\section{Surface-diffusion supply limit of a focused-beam deposit}

A focused beam decomposes adsorbed precursor inside a disc of radius $a$. Molecules reach the disc from the gas and by diffusion along the surrounding surface. This page derives the largest supply rate and shows how it scales with each parameter.

\subsection{Model and result}

The gas flux $J$ (molecules per area and time) is uniform, with sticking probability $s$ on free sites. The surface is an unbounded plane with site density $n_m$, residence time $\tau$ and constant surface diffusivity $D_s$. Decomposition occurs inside the disc alone. In the steady state the coverage $n(r)$ outside the disc obeys
\begin{equation}
D_s\nabla^2 n+sJ-\frac{n}{\tau_e}=0,\qquad \frac1{\tau_e}=\frac{sJ}{n_m}+\frac1\tau .
\end{equation}
Far away $n=n_e=sJ\tau_e$, the unirradiated coverage. Full depletion means $n=0$ for $r\le a$, so every molecule that sticks there is consumed. With $L=\sqrt{D_s\tau_e}$, the solution outside is
\begin{equation}
n(r)=n_e\left[1-\frac{K_0(r/L)}{K_0(a/L)}\right],
\end{equation}
where $K_0$ and $K_1$ are modified Bessel functions of the second kind. Since $K_0'=-K_1$, the inward flow $2\pi aD_s\,n'(a)$ plus the direct arrival gives
\begin{equation}
Q=\pi a^2sJ+\frac{2\pi aD_sn_e}{L}\,\frac{K_1(a/L)}{K_0(a/L)} .
\end{equation}

This is an upper bound. Integrated over the whole plane, the balance gives the consumption at any beam strength as $\int (n_e-n)\,dA/\tau_e$. Partial depletion leaves $n\ge0$ inside the disc. Outside, it adds $n(a)K_0(r/L)/K_0(a/L)\ge0$ to the depleted profile. Both changes lower the integral.

\subsection{Dimensional analysis}

Count molecules as a unit beside length and time. The six quantities $Q,\,sJ,\,n_m,\,\tau,\,D_s,\,a$ then form three dimensionless groups: $Q/(\pi a^2sJ)$, $a^2/(D_s\tau)$ and $b=sJ\tau/n_m$. The model merges the last two into
\begin{equation}
\alpha^2=\frac{a^2}{L^2}=\frac{a^2}{D_s\tau}\,(1+b).
\end{equation}
Because $D_sn_e/L^2=sJ$, the result becomes
\begin{equation}
\frac{Q}{\pi a^2sJ}=E(\alpha)=1+\frac{2\rho}{\alpha},\qquad \rho=\frac{K_1(\alpha)}{K_0(\alpha)} .
\end{equation}
The 1 is direct arrival; the second term is surface supply.

The Bessel recurrences give $\rho'=\rho^2-\rho/\alpha-1$. Define
\begin{equation}
p(\alpha)=-\frac{\alpha E'}{2E}=1-\frac{\alpha\rho^2}{\alpha+2\rho} .
\end{equation}
With the relative coverage $\theta=n_e/n_m=b/(1+b)$, the chain rule yields the local exponents $\partial\ln Q/\partial\ln(\cdot)$:

\begin{tabular}{lccccc}
\hline
Parameter & $a$ & $D_s$ & $\tau$ & $n_m$ & $sJ$\\
\hline
Exponent & $2(1-p)$ & $p$ & $(1-\theta)p$ & $\theta p$ & $1-\theta p$\\
\hline
\end{tabular}

These exponents lie between fixed bounds because $0<p<1$. The upper bound follows from $\rho>0$. For the lower one, write the surface supply as the adsorption deficit outside the disc:
\begin{equation}
\frac{\rho}{\alpha}=\int_1^\infty x\,\frac{K_0(\alpha x)}{K_0(\alpha)}\,dx .
\end{equation}
Since $K_1>K_0$, the product $z K_1(z)/K_0(z)$ has the positive derivative $z(K_1^2/K_0^2-1)$. The integrand therefore falls as $\alpha$ rises, so $E'<0$ and $p>0$.

\subsection{Small and large discs}

\textbf{Small disc, $\alpha\to0$.} Let $\Lambda=\ln(2/\alpha)-\gamma$, with Euler's constant $\gamma$. The Bessel series are
\begin{equation}
K_0=\Lambda+\frac{\alpha^2}{4}(\Lambda+1)+\dots,\qquad
\alpha K_1=1-\frac{\alpha^2}{4}(2\Lambda+1)+\dots
\end{equation}
Their quotient contains $-\alpha^2/2$, which cancels the direct-arrival term. What remains is
\begin{equation}
Q=2\pi D_sn_e\left[\frac1\Lambda-\frac{\alpha^2(2\Lambda+1)}{4\Lambda^2}+O(\alpha^4)\right].
\end{equation}
The leading term depends on the disc radius through a logarithm alone, and $p\to1-1/(2\Lambda)$.

\textbf{Large disc, $\alpha\to\infty$.} Here $\rho=1+1/(2\alpha)-1/(8\alpha^2)+\dots$, hence
\begin{equation}
Q=sJ\left[\pi(a+L)^2-\frac{\pi L^3}{4a}+\dots\right].
\end{equation}
The first term is the direct arrival on a disc of radius $a+L$, and $p\to1/\alpha$.

The two truncated forms, each with its correction, coincide at $\alpha=$ 0.605. There both lie 9.4 \% below the full expression.

\subsection{The other parameters}

\textbf{Diffusivity.} At fixed $a$ and $\tau_e$, small $D_s$ is the large-disc limit: the first gain over direct arrival is $2\pi a\,sJ\sqrt{D_s\tau_e}$, followed by $\pi sJD_s\tau_e$. Large $D_s$ is the small-disc limit, with $Q$ proportional to $D_s/\Lambda$ at leading order.

\textbf{Small flux or large site density.} Both make $b\to0$. With $\alpha_0=a/\sqrt{D_s\tau}$,
\begin{equation}
Q=\pi a^2sJ\,E(\alpha_0)\left[1-b\,p(\alpha_0)+O(b^2)\right].
\end{equation}
The supply is proportional to $J$ at first; site blocking then reduces it.

\textbf{Large flux or small site density.} Now $L\to\sqrt{D_sn_m/(sJ)}\to0$, and the large-disc form gives
\begin{equation}
Q=\pi a^2sJ+2\pi a\sqrt{D_sn_m\,sJ}+\pi D_sn_m+\dots
\end{equation}
Direct arrival grows as $J$, while the leading surface term grows as $\sqrt J$.

\textbf{Residence time.} For $\tau\to0$,
\begin{equation}
Q=sJ\left[\pi a^2+2\pi a\sqrt{D_s\tau}+\pi D_s\tau+O(\tau^{3/2})\right].
\end{equation}
For $\tau\to\infty$ the surface fills and $Q$ saturates. With $\alpha_\infty=a\sqrt{sJ/(D_sn_m)}$,
\begin{equation}
Q=\pi a^2sJ\,E(\alpha_\infty)\left[1-\frac{p(\alpha_\infty)}{b}+O(b^{-2})\right].
\end{equation}

\subsection{Crossovers}

Surface supply equals direct arrival when $2K_1(\alpha)=\alpha K_0(\alpha)$, which has the root $\alpha_c=$ 2.387. The root is unique because $E$ falls steadily from infinity to 1. In terms of the parameters,
\begin{equation}
\frac{a^2}{D_s}\left(\frac{sJ}{n_m}+\frac1\tau\right)=\alpha_c^2 .
\end{equation}
A second crossover, $b=1$, is where the two terms of $1/\tau_e$ are equal: the desorption term $1/\tau$ is the larger for $b<1$, the site-blocking term $sJ/n_m$ for $b>1$.

\subsection{Numbers: a platinum precursor on silicon dioxide}

Take a model platinum precursor on a model silicon dioxide surface. The conditions are $J=$ 10¹⁷ cm$^{-2}$\,s$^{-1}$ and $a=$ 10 nm. The assumed parameters are $s=$ 0.5, $n_m=$ 3 × 10¹⁴ cm$^{-2}$, $\tau=$ 1 ms and $D_s=$ 4 × 10⁻⁸ cm$^2$\,s$^{-1}$. All values below belong to this model.

They give $b=$ 0.167, $\theta=$ 0.143, $L=$ 58.6 nm and $\alpha=$ 0.171. The supply limit is $Q=$ 5.62 × 10⁶ s$^{-1}$, which is 35.8 times direct arrival. With $p=$ 0.754, the local exponents are 0.493 for $a$, 0.754 for $D_s$, 0.646 for $\tau$, 0.108 for $n_m$ and 0.892 for $sJ$.

Changing the radius alone gives:

\begin{tabular}{rrrr}
\hline
$a$ (nm) & $a/L$ & $Q$ (s$^{-1}$) & Surface share (\%)\\
\hline
10 & 0.171 & 5.62 × 10⁶ & 97.2\\
50 & 0.854 & 1.77 × 10⁷ & 77.8\\
200 & 3.42 & 1.05 × 10⁸ & 40.0\\
1000 & 17.1 & 1.76 × 10⁹ & 10.8\\
\hline
\end{tabular}

Equal surface and direct supply occurs at the following values, each found with the other parameters held at their stated values:

\begin{tabular}{lll}
\hline
Parameter & Crossover & Surface supply is larger\\
\hline
$a$ & 140 nm & below\\
$J$ & 1.36 × 10²⁰ cm$^{-2}$\,s$^{-1}$ & below\\
$D_s$ & 2.05 × 10⁻¹⁰ cm$^2$\,s$^{-1}$ & above\\
$\tau$ & 4.39 $\mu$s & above\\
$n_m$ & 2.20 × 10¹¹ cm$^{-2}$ & above\\
\hline
\end{tabular}

The site-blocking crossover $b=1$ lies at $J=$ 6.00 × 10¹⁷ cm$^{-2}$\,s$^{-1}$. Raising the flux from its stated value therefore fills the sites first, and makes direct arrival the larger supply later.

How does the supply pass from surface diffusion to direct arrival as the flux rises? The plot shows the supply limit $Q$ and its two parts against $J$, with $a=$ 10 nm, $s=$ 0.5, $n_m=$ 3 × 10¹⁴ cm$^{-2}$, $\tau=$ 1 ms and $D_s=$ 4 × 10⁻⁸ cm$^2$\,s$^{-1}$ held fixed. The surface supply bends away from proportionality to $J$ around $b=1$, while direct arrival keeps rising in proportion and overtakes it only at $J=$ 1.36 × 10²⁰ cm$^{-2}$\,s$^{-1}$.

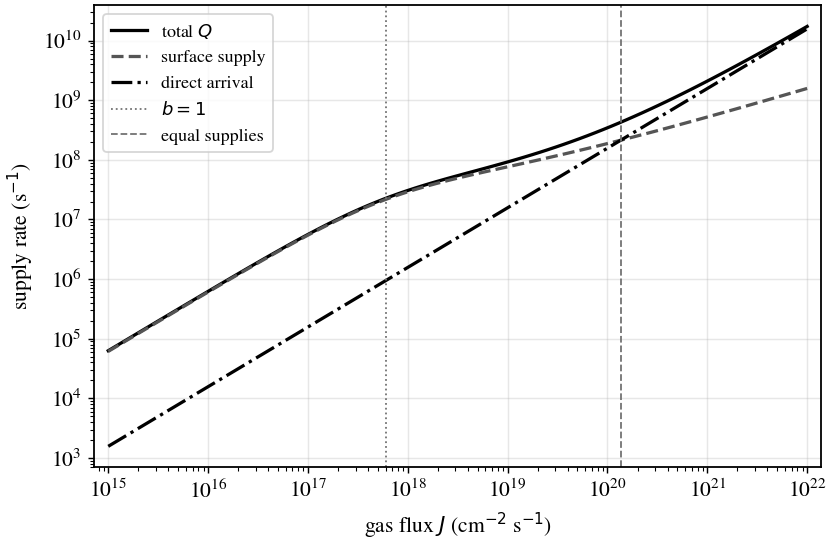

